# Apparent activation energy of a polysilicon string with random barriers

The mean resistance of a vertical string with randomly distributed grain-boundary barriers has an activation energy above the mean barrier. The excess equals the barrier variance divided by the thermal energy. The derivation below also gives the relative spread of resistance from string to string.

## Premises and conventions

1. The string contains $M$ grain boundaries in series, all at temperature $T$. The resistance of the grains between them is set to zero.
2. The applied voltage is small enough for each boundary to act as a linear resistor. Boundary $i$ has the resistance
$$r_i=r_0\,e^{\beta E_i},\qquad \beta=\frac{1}{k_BT}.$$
3. The prefactor $r_0$ is the same for all boundaries and does not depend on temperature. The barriers $E_i$ do not depend on temperature either.
4. The barriers are independent draws from one Gaussian density with mean $\bar E$ and standard deviation $s>0$,
$$p(x)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(x-\bar E)^2}{2s^2}\right],\qquad -\infty<x<\infty .$$
The resistance law of premise 2 is applied over this whole range.

Angle brackets denote the average over many strings built by the same rule, at fixed temperature. The string resistance is $R=\sum_{i=1}^{M}r_i$. The apparent activation energy of the mean resistance is defined as
$$A=\frac{d\ln\langle R\rangle}{d\beta}=-k_BT^2\,\frac{d\ln\langle R\rangle}{dT}.$$
The two forms agree because $d\beta=-dT/(k_BT^2)$. With this sign, a resistance that rises on cooling has a positive activation energy.

## Step 1: the average of one exponential

Both the mean and the spread require the average of $e^{\lambda E_i}$ for a real constant $\lambda$:
$$\langle e^{\lambda E_i}\rangle=\frac{1}{s\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\left[\lambda x-\frac{(x-\bar E)^2}{2s^2}\right]dx .$$
Completing the square in the exponent gives
$$\lambda x-\frac{(x-\bar E)^2}{2s^2}=\lambda\bar E+\frac{\lambda^2s^2}{2}-\frac{(x-\bar E-\lambda s^2)^2}{2s^2}.$$
The first two terms on the right do not contain $x$ and leave the integral. What remains is a normalized Gaussian, displaced by $\lambda s^2$, whose integral is 1. Therefore
$$\langle e^{\lambda E_i}\rangle=\exp\left(\lambda\bar E+\frac{\lambda^2s^2}{2}\right).$$

## Step 2: the mean resistance of the string

Setting $\lambda=\beta$ gives the mean resistance of one boundary,
$$\langle r\rangle=r_0\exp\left(\beta\bar E+\frac{\beta^2s^2}{2}\right).$$
The average of a sum is the sum of the averages, so
$$\boxed{\langle R\rangle=M r_0\exp\left(\frac{\bar E}{k_BT}+\frac{s^2}{2k_B^2T^2}\right)}$$

A uniform string, in which each barrier equals $\bar E$, has the resistance $Mr_0e^{\beta\bar E}$. Disorder multiplies this by $e^{\beta^2s^2/2}$, which exceeds 1. The reason is the curvature of the exponential: a barrier raised by some energy adds more resistance than a barrier lowered by the same energy removes.

## Step 3: the activation energy

The logarithm of the mean resistance is
$$\ln\langle R\rangle=\ln(Mr_0)+\beta\bar E+\frac{\beta^2s^2}{2}.$$
Since $M$, $r_0$, $\bar E$ and $s$ are independent of temperature, differentiation with respect to $\beta$ gives
$$\boxed{A=\bar E+\beta s^2=\bar E+\frac{s^2}{k_BT}}$$

The disorder term in $A$ has no factor $1/2$, because the derivative of $\beta^2/2$ is $\beta$. Two consequences concern the reading of an Arrhenius plot, in which $\ln\langle R\rangle$ is drawn against $\beta$.

**Slope between two temperatures.** For $\beta_1\neq\beta_2$,
$$\frac{\ln\langle R\rangle_{\beta_1}-\ln\langle R\rangle_{\beta_2}}{\beta_1-\beta_2}
=\bar E+\frac{s^2}{2}\,\frac{\beta_1^2-\beta_2^2}{\beta_1-\beta_2}
=\bar E+\frac{s^2(\beta_1+\beta_2)}{2}.$$
The slope of the chord equals the local activation energy at the midpoint in $\beta$, that is, at the midpoint in inverse temperature.

**Apparent prefactor.** Writing $\langle R\rangle=R_{\rm app}e^{\beta A}$ at a chosen temperature and inserting $A$ gives
$$R_{\rm app}=\langle R\rangle e^{-\beta\bar E-\beta^2s^2}=Mr_0\,e^{-\beta^2s^2/2}.$$
A tangent extrapolated to $\beta=0$ thus yields a prefactor below $Mr_0$. The same disorder that raises the slope lowers the intercept.

## Step 4: which boundaries set the activation energy

The mean resistance can be divided according to barrier height. The fraction contributed by barriers between $x$ and $x+dx$ is $w(x)\,dx$, with
$$w(x)=\frac{p(x)e^{\beta x}}{\langle e^{\beta E_i}\rangle}
=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(x-\bar E-\beta s^2)^2}{2s^2}\right].$$
The second form follows from the completed square of Step 1 with $\lambda=\beta$. The resistance-weighted barriers therefore have a Gaussian density of unchanged width $s$, centred at $\bar E+\beta s^2=A$. The apparent activation energy is the mean barrier weighted by resistance.

A Gaussian is symmetric about its centre, so half of the mean string resistance comes from boundaries with $E_i>A$. The expected number of such boundaries follows from the original density $p(x)$:
$$N_{>}=M\int_{A}^{\infty}p(x)\,dx=\frac{M}{2}\,\mathrm{erfc}\left(\frac{s}{\sqrt2\,k_BT}\right).$$
The argument arises because $A$ lies $\beta s$ standard deviations above $\bar E$. Since $\mathrm{erfc}$ is below 1 for a positive argument, fewer than half of the boundaries carry half of the mean resistance.

## Step 5: one string and the order of averaging

For a single string with fixed barriers, differentiating $\ln R$ gives
$$A_{\rm string}=\frac{d\ln R}{d\beta}=\frac{\sum_iE_ir_i}{\sum_ir_i}.$$
Divide the numerator and the denominator by $M$. Both $\langle E_ir_i\rangle$ and $\langle r_i\rangle$ are finite, so the law of large numbers applies to each sum. At fixed temperature and for $M\to\infty$,
$$A_{\rm string}\to\frac{\langle E_ir_i\rangle}{\langle r_i\rangle}=\int_{-\infty}^{\infty}x\,w(x)\,dx=A .$$
A sufficiently long string therefore approaches the activation energy of the mean resistance.

For $M=1$ the result depends on what is averaged before the slope is taken. Step 1 with $\lambda=-\beta$ gives the mean conductance
$$\langle r^{-1}\rangle=r_0^{-1}\exp\left(-\beta\bar E+\frac{\beta^2s^2}{2}\right),$$
and the mean logarithm is $\langle\ln r\rangle=\ln r_0+\beta\bar E$. The activation energies are then as follows.

| Averaged quantity, $M=1$ | Definition of the activation energy | Result |
|---|---|---|
| Resistance | $d\ln\langle r\rangle/d\beta$ | $\bar E+\beta s^2$ |
| Logarithm of resistance | $d\langle\ln r\rangle/d\beta$ | $\bar E$ |
| Conductance | $-d\ln\langle r^{-1}\rangle/d\beta$ | $\bar E-\beta s^2$ |

The boxed result for $A$ accordingly refers to averaged resistances. At a fixed small voltage, the average of the currents measures the mean conductance instead.

## Step 6: the spread from string to string

The mean square of the string resistance contains $M$ terms with equal indices and $M(M-1)$ terms with different indices. Independence factorizes the latter:
$$\langle R^2\rangle=M\langle r^2\rangle+M(M-1)\langle r\rangle^2 .$$
Subtracting $\langle R\rangle^2=M^2\langle r\rangle^2$ leaves the variance
$$\sigma_R^2=M\left(\langle r^2\rangle-\langle r\rangle^2\right).$$
Step 1 with $\lambda=2\beta$ gives
$$\langle r^2\rangle=r_0^2\exp\left(2\beta\bar E+2\beta^2s^2\right)=\langle r\rangle^2e^{\beta^2s^2}.$$
Hence $\sigma_R^2=M\langle r\rangle^2(e^{\beta^2s^2}-1)$. Division by $\langle R\rangle^2=M^2\langle r\rangle^2$ and a square root yield
$$\boxed{\delta=\frac{\sigma_R}{\langle R\rangle}=\sqrt{\frac{\exp\left[s^2/(k_BT)^2\right]-1}{M}}}$$

The mean barrier and the prefactor cancel. At fixed $s$ and $T$, four times as many boundaries halve the relative spread. At fixed $M$ and $s$, cooling increases it.

## Numerical illustration: a 200-layer string at 233 K

The model string has 200 layers and an assumed number of 1 boundary per layer, so $M=$ 200. The assumed mean barrier is $\bar E=$ 150 meV and the assumed standard deviation is $s=$ 30 meV. The prefactor $r_0$ serves as the unit of resistance and needs no value.

The thermal energy is $k_BT=$ 20.1 meV, which gives $\bar E/(k_BT)=$ 7.47 and $s/(k_BT)=$ 1.49. The formulas above then yield:

| Quantity | Expression | Value |
|---|---|---|
| Mean string resistance | $\langle R\rangle/r_0$ | 1.07 × 10⁶ |
| Increase over the uniform string | $e^{\beta^2s^2/2}$ | 3.05 |
| Disorder term of the activation energy | $s^2/(k_BT)$ | 44.8 meV |
| Apparent activation energy | $A$ | 195 meV |
| Apparent prefactor | $R_{\rm app}/(Mr_0)$ | 0.328 |
| Expected number of boundaries with $E_i>A$ | $N_{>}$ | 13.5 |
| Relative spread of string resistance | $\delta$ | 20.4 % |

In this model, an Arrhenius slope of 195 meV at 233 K corresponds to a mean barrier of 150 meV. The difference of 44.8 meV comes from the barrier distribution, and an expected 13.5 of the 200 boundaries supply half of the mean resistance.

Step 4 is illustrated by the density $p(x)$ of all barriers and the resistance-weighted density $w(x)$, plotted for $T=$ 233 K, $\bar E=$ 150 meV and $s=$ 30 meV. Weighting by resistance moves the centre of the Gaussian from $\bar E$ to $A$ and leaves its width unchanged. Half of the area under $w(x)$ lies above $A$, where $p(x)$ has only its upper tail.

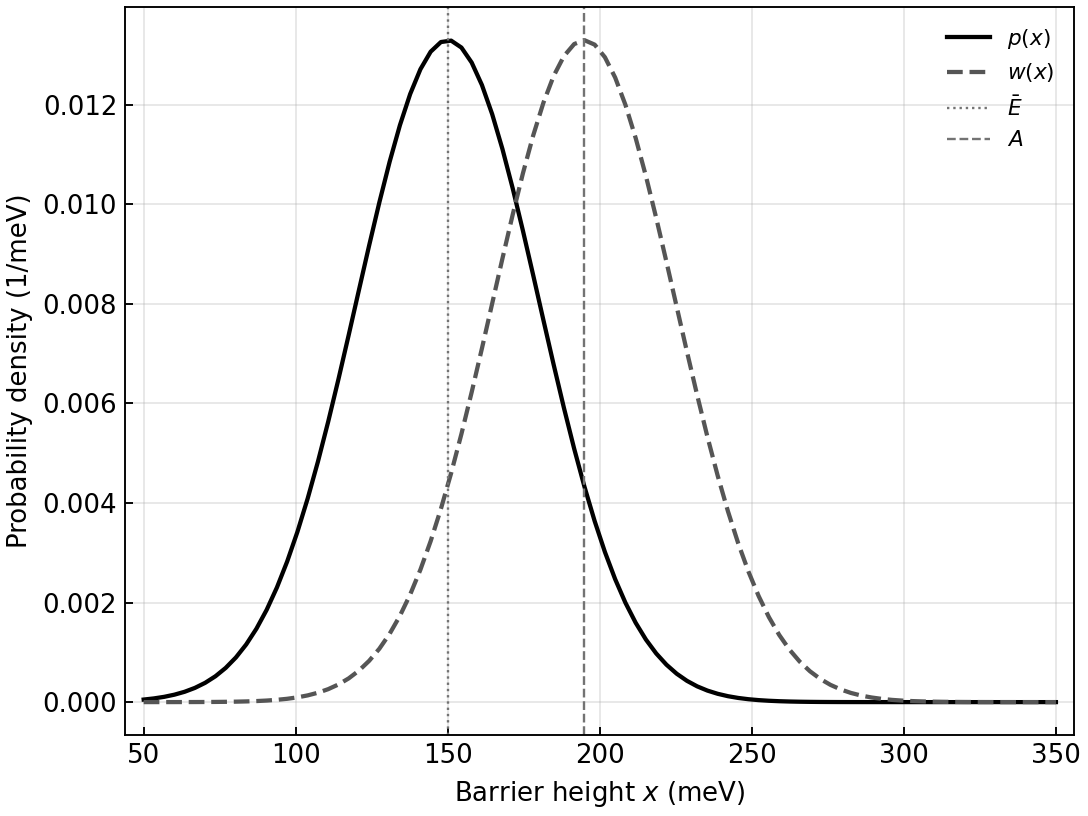

